\section*{The Mott endpoint from a functional of the hybridisation}

In dynamical mean-field theory (DMFT) a lattice of interacting electrons is replaced by one site in a bath, and the bath must reproduce the site's own propagator. This condition is the stationarity of a functional of the hybridisation $\Delta$. Near the endpoint of the Mott transition the functional reduces to a quartic polynomial in one variable. At each prompt, cover the lines below it and write your answer first.

\subsection*{1. Premises and conventions}

We set $k_B=\hbar=1$, so $T$ is an energy. The lattice is a Bethe lattice of infinite coordination, with semicircular density of states $\rho(\varepsilon)=\sqrt{4t^2-\varepsilon^2}/(2\pi t^2)$ and half-width $D=2t$. All phases are paramagnetic. The interaction is $U(n_\uparrow-\tfrac12)(n_\downarrow-\tfrac12)$, so half filling is $\mu=0$. The impurity action is
\begin{equation}
S=\sum_{n\sigma}\bar c_{n\sigma}\left(-i\omega_n-\mu+\Delta_n\right)c_{n\sigma}
+U\int_0^{1/T}\! d\tau\,(n_\uparrow-\tfrac12)(n_\downarrow-\tfrac12),
\end{equation}
with $\Delta_n=\Delta(i\omega_n)$, $F_{\rm imp}=-T\ln\int e^{-S}$ and $G_n=-\langle c_{n\sigma}\bar c_{n\sigma}\rangle$.

We further assume:
\begin{itemize}
\item $F_{\rm imp}$ is smooth in $\Delta$, $U$, $T$ and $\mu$ near the endpoint.
\item At the endpoint $(U_c,T_c)$ three DMFT solutions merge. Below $T_c$ the outer two are minima, and the middle one a maximum, of the reduced function built in Section 3.
\item The Hessian at the endpoint has one simple zero mode and is invertible on the complement.
\end{itemize}

\subsection*{2. The functional}

\textbf{Predict:} what is $\partial F_{\rm imp}/\partial\Delta_n$? Count the spins and watch the Grassmann sign.

The derivative of $-T\ln\int e^{-S}$ is $T\langle\partial S/\partial\Delta_n\rangle$. Since $\langle\bar c c\rangle=-\langle c\bar c\rangle=G_n$ for each spin,
\begin{equation}
\frac{\partial F_{\rm imp}}{\partial\Delta_n}=T\sum_\sigma\langle\bar c_{n\sigma}c_{n\sigma}\rangle=2T\,G_n .
\end{equation}
Now define
\begin{equation}
F[\Delta]=F_{\rm imp}[\Delta]-T\sum_n\frac{\Delta_n^2}{t^2},
\qquad
\frac{\partial F}{\partial\Delta_n}=2T\left(G_n-\frac{\Delta_n}{t^2}\right).
\end{equation}
Stationarity gives $\Delta_n=t^2G_n$, the Bethe-lattice self-consistency condition.

The stationary value is the grand potential per site. To see this, take the DMFT expression
\begin{equation}
\Omega=F_{\rm imp}-T\sum_{n\sigma}\left[\int\! d\varepsilon\,\rho(\varepsilon)\ln(\xi_n-\varepsilon)+\ln G_n\right],
\qquad \xi_n=i\omega_n+\mu-\Sigma_n .
\end{equation}
For the semicircle, $G=\int\rho/(\xi-\varepsilon)$ obeys $\xi=1/G+t^2G$. Therefore
\begin{equation}
\int\! d\varepsilon\,\rho(\varepsilon)\ln(\xi-\varepsilon)=-\ln G+\tfrac12t^2G^2 .
\end{equation}
Both sides have the $\xi$-derivative $G$, because $G\,d\xi/dG=-1/G+t^2G$, and both approach $\ln\xi$ at large $\xi$. The logarithms of $G$ cancel in $\Omega$. The spin sum leaves $-T\sum_n t^2G_n^2=-T\sum_n\Delta_n^2/t^2$, so $\Omega=F$ at the stationary point. Competing solutions can therefore be ranked by $F$.

\subsection*{3. The soft direction}

At half filling $\Delta_n=-i\delta_n$ and $G_n=-ig_n$, with $\delta_n$ and $g_n$ real and odd in $\omega_n$. Take $\delta_n$ with $\omega_n>0$ as independent coordinates. Each coordinate also fixes its partner at $-\omega_n$, which doubles the gradient:
\begin{equation}
\frac{\partial F}{\partial\delta_n}=4T\left(\frac{\delta_n}{t^2}-g_n\right),\qquad
H_{nm}=4T\left(\frac{\delta_{nm}}{t^2}-\frac{\partial g_n}{\partial\delta_m}\right),
\end{equation}
where $\delta_{nm}$ with two indices is the Kronecker symbol. A zero mode $\phi$ of $H$ satisfies
\begin{equation}
t^2\sum_{m}\frac{\partial g_n}{\partial\delta_m}\,\phi_m=\phi_n .
\end{equation}
It is a direction in which the linearised map $\delta\mapsto t^2g[\delta]$ returns its input unchanged.

\textbf{Predict:} may we set every other mode to zero and keep $F$ along $\phi$ alone?

No: the other modes respond to the soft one. Write the displacement from the endpoint solution as $x\phi+w$, with $w$ orthogonal to $\phi$. Since the Hessian $K$ in the $w$ directions is invertible, the implicit function theorem solves $\partial F/\partial w=0$ for a smooth $w(x;U,T,\mu)$. Define
\begin{equation}
L(x)=F\bigl(x,w(x)\bigr),\qquad L'(x)=\frac{\partial F}{\partial x}.
\end{equation}
The stationary points of $L$ are thus the DMFT solutions near the endpoint.

The response changes the quartic coefficient. At the endpoint the terms that matter at order $x^4$ are
\begin{equation}
\tfrac12\,w\!\cdot\!Kw+\tfrac12x^2\,g_3\!\cdot\!w+\tfrac1{24}Bx^4 ,
\end{equation}
where $g_3$ holds the third derivatives of type $xxw$ and $B$ is the bare fourth derivative. Stationarity in $w$ gives $w=-\tfrac12x^2K^{-1}g_3$. Substitution yields
\begin{equation}
L=\tfrac1{24}a_4x^4,\qquad a_4=B-3\,g_3\!\cdot\!K^{-1}g_3 .
\end{equation}
Terms $xw^2$ and $w^3$ first enter at orders $x^5$ and $x^6$.

\subsection*{4. The cubic equation of state}

Near the endpoint expand
\begin{equation}
L'(x)=a_1+a_2x+\tfrac12a_3x^2+\tfrac16a_4x^3+\dots
\end{equation}

\textbf{Predict:} which coefficients vanish at $(U_c,T_c)$?

Three roots merge at $x=0$, so $L'$ has a triple root there and $a_1=a_2=a_3=0$. We take this root to be nondegenerate, $a_4\neq0$; the outer solutions are minima, so $a_4>0$. Away from the endpoint the shift $x=\eta-a_3/a_4$ removes the quadratic term of $L'$:
\begin{equation}
p\,\eta+c\,\eta^3=h,
\label{eos}
\end{equation}
\begin{equation}
p=a_2-\frac{a_3^2}{2a_4},\qquad c=\frac{a_4}{6},\qquad
h=-a_1+\frac{a_2a_3}{a_4}-\frac{a_3^3}{3a_4^2}.
\end{equation}
The corresponding potential is
\begin{equation}
L=L_0-h\eta+\tfrac12p\eta^2+\tfrac14c\eta^4 .
\end{equation}
The omitted terms of order $\eta^4$ in $L'$ are smaller than $c\eta^3$ as $\eta\to0$.

Both $p$ and $h$ are smooth functions of $U$ and $T$ that vanish at the endpoint. Subscripts denote derivatives there, for example $h_U=\partial h/\partial U$. Assume $h_U\ne0$. Then $h=0$ defines a line $U_*(T)$ through the endpoint, with slope $-h_T/h_U$. Along it
\begin{equation}
p=p_0\,(T-T_c),\qquad p_0=p_T-p_U\frac{h_T}{h_U},
\end{equation}
to first order, and we assume $p_0>0$, so that the three solutions lie below $T_c$. At fixed $T$ near the line, $h=h_U\,(U-U_*)$ to leading order.

\subsection*{5. Exponents and the coexistence region}

\textbf{Predict:} put $h=0$ in (\ref{eos}) and find the stable solutions on each side of $T_c$.

For $p>0$ the one real solution is $\eta=0$. For $p<0$ the minima are
\begin{equation}
\eta=\pm\eta_0,\qquad \eta_0=\sqrt{|p|/c}\propto(T_c-T)^{1/2},\qquad \beta=\tfrac12 .
\end{equation}
They have equal $L$, so $U_*(T)$ is the first-order line below $T_c$.

Differentiating (\ref{eos}) at fixed $p$ and $c$ gives the response
\begin{equation}
\chi=\frac{\partial\eta}{\partial h}=\frac1{p+3c\eta^2}
=\begin{cases}1/p,&T>T_c,\\ 1/(2|p|),&T<T_c,\end{cases}
\qquad \gamma=1,
\end{equation}
where the two values hold at $h=0$. At $p=0$, $\eta=(h/c)^{1/3}$, so $\delta=3$. On the isotherm $T=T_c$, $p$ is proportional to $U-U_c$. The term $p\eta$ is then of order $|U-U_c|^{4/3}$, smaller than $h$, and $\delta=3$ survives. These are the mean-field exponents of the Ising universality class.

\textbf{Predict:} how does the width in $U$ of the region with two minima scale?

A minimum disappears where $p+3c\eta^2=0$, that is at $\eta^2=|p|/(3c)$. Inserting this in (\ref{eos}) gives $|h_s|=\tfrac23|p||\eta|$, and the distance between the two spinodals is
\begin{equation}
W=\frac{2|h_s|}{|h_U|}=\frac{4}{3\sqrt3}\,\frac{|p|^{3/2}}{|h_U|\sqrt c}\propto(T_c-T)^{3/2}.
\label{width}
\end{equation}
Crossing this region changes $p$ by an amount of order $(T_c-T)^{3/2}$, which is of higher order than $p$ itself.

\subsection*{6. Double occupancy and compressibility}

Let $d=\langle n_\uparrow n_\downarrow\rangle$. At half filling $\partial F_{\rm imp}/\partial U=d-\tfrac14$ at fixed $\Delta$. Since $F$ is stationary, this equals the total derivative $dL/dU$ along a solution, and
\begin{equation}
d-\tfrac14=\frac{\partial L_0}{\partial U}-h_U\,\eta+\tfrac12p_U\eta^2+\dots
\label{docc}
\end{equation}

\textbf{Predict:} what sign has the singular part of $\partial d/\partial U$?

The leading part of $\partial\eta/\partial U$ is $h_U\chi$. Hence
\begin{equation}
\frac{\partial d}{\partial U}=\text{regular}-\frac{h_U^2}{p+3c\eta^2}
\label{slope}
\end{equation}
to leading order. It diverges to $-\infty$ as $1/|T-T_c|$ when the endpoint is approached along $U_*(T)$.

The path matters. At fixed $U=U_c$ with $h_T\neq0$, $h=h_T(T-T_c)$ is of first order while $p\eta$ is of order $|T-T_c|^{4/3}$. Then $\eta=(h/c)^{1/3}$ and
\begin{equation}
\chi=\frac{1}{3c^{1/3}|h|^{2/3}}\propto|T-T_c|^{-2/3}.
\end{equation}

\textbf{Predict:} does $\partial n/\partial\mu$ diverge as well?

Away from half filling use the real and imaginary parts of $\Delta_n$ as coordinates. The reduction is unchanged under the same premises at an endpoint with $\mu_c\ne0$. With $n-1=-dL/d\mu$,
\begin{equation}
\frac{\partial n}{\partial\mu}=\text{regular}+\frac{h_\mu^2}{p+3c\eta^2},
\end{equation}
which diverges as $1/|T-T_c|$ along $h=0$ if $h_\mu\neq0$. At half filling the particle--hole transformation sends $\mu\to-\mu$ and leaves the zero mode of Section 3 unchanged. So $h$ is even in $\mu$, $h_\mu=0$ at $\mu=0$, and this mode gives no divergence of $\partial n/\partial\mu$ there.

\subsection*{7. A numerical illustration}

Consider a half-filled model with an assumed half-width $D=$ 1 eV and $T_c=$ 0.027$\,D$. This is 27 meV, or 313 K. Scale $\eta$ so that $h_U=-1$. By (\ref{docc}), $\eta$ is then the singular part of $d$ to leading order. The two remaining coefficients are assumed: $p_0=$ 200 and $c=$ 1000$\,D$. The results below belong to this model.

\textbf{Predict:} at a fraction 0.1 of $T_c$ below the endpoint, which of the two is found from $|p|^{1/2}$ and which from $|p|^{3/2}$: the jump of $d$ or the spinodal width?

Here $|p|=p_0|T-T_c|=$ 0.540 eV. The terms of (\ref{docc}) even in $\eta$ cancel between the two minima, so the jump on the first-order line is
\begin{equation}
\Delta d=2\sqrt{|p|/c},
\end{equation}
which equals 0.0465. Equation (\ref{width}) gives a spinodal width $W=$ 9.66 meV. Halving the distance to $T_c$ divides the width by $2^{3/2}$, to 3.42 meV, but divides the jump by $\sqrt2$, to 0.0329.

On the line $h=0$, the singular part of $\partial d/\partial U$ from (\ref{slope}) is −1.85 eV$^{-1}$ at the same distance above $T_c$. At that distance below $T_c$ it is −0.926 eV$^{-1}$ in either minimum, half as large in magnitude, as the factor 2 in $\chi$ requires.

$\eta$ is varied along the horizontal axis, and each curve gives the $U-U_*$ at which it solves (\ref{eos}), for temperatures a fraction 0.1 of $T_c$ below the endpoint, at it and above it, with $D=$ 1 eV, $p_0=$ 200, $c=$ 1000$\,D$, $h_U=-1$ and $p$ held at its value on $U_*(T)$. Below $T_c$, every $U$ between the two spinodals has three solutions: the outer two, on the falling parts of the curve, are the minima, and the one on the rising part is the maximum. At and above $T_c$ the curve only falls, so each $U$ has a single solution.

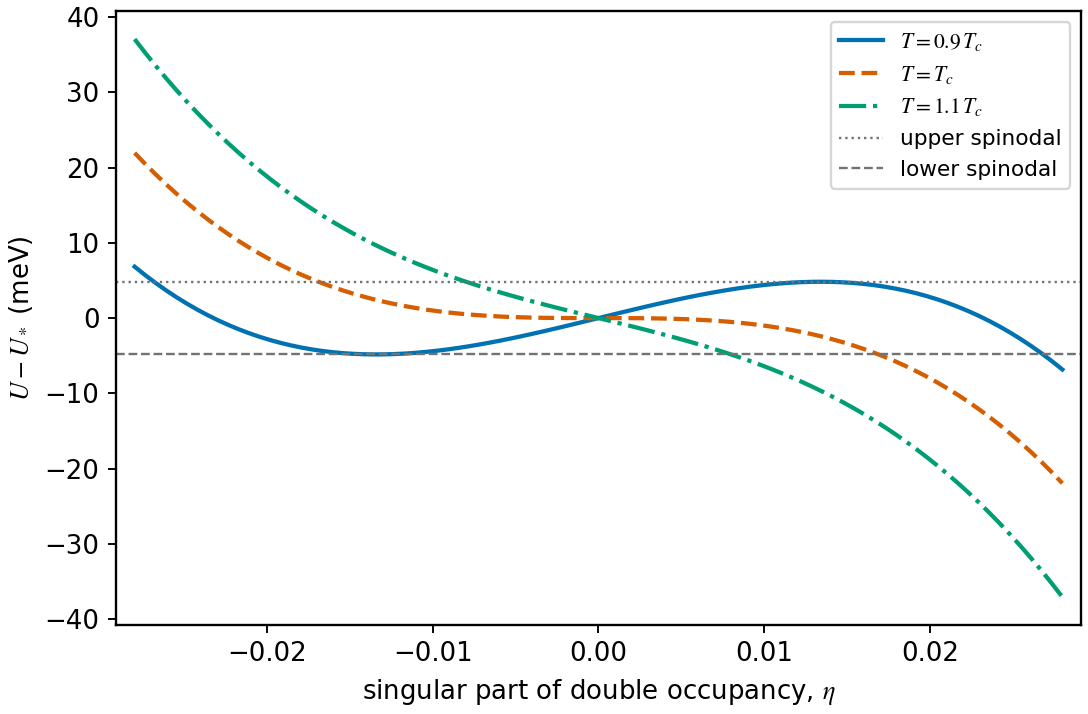

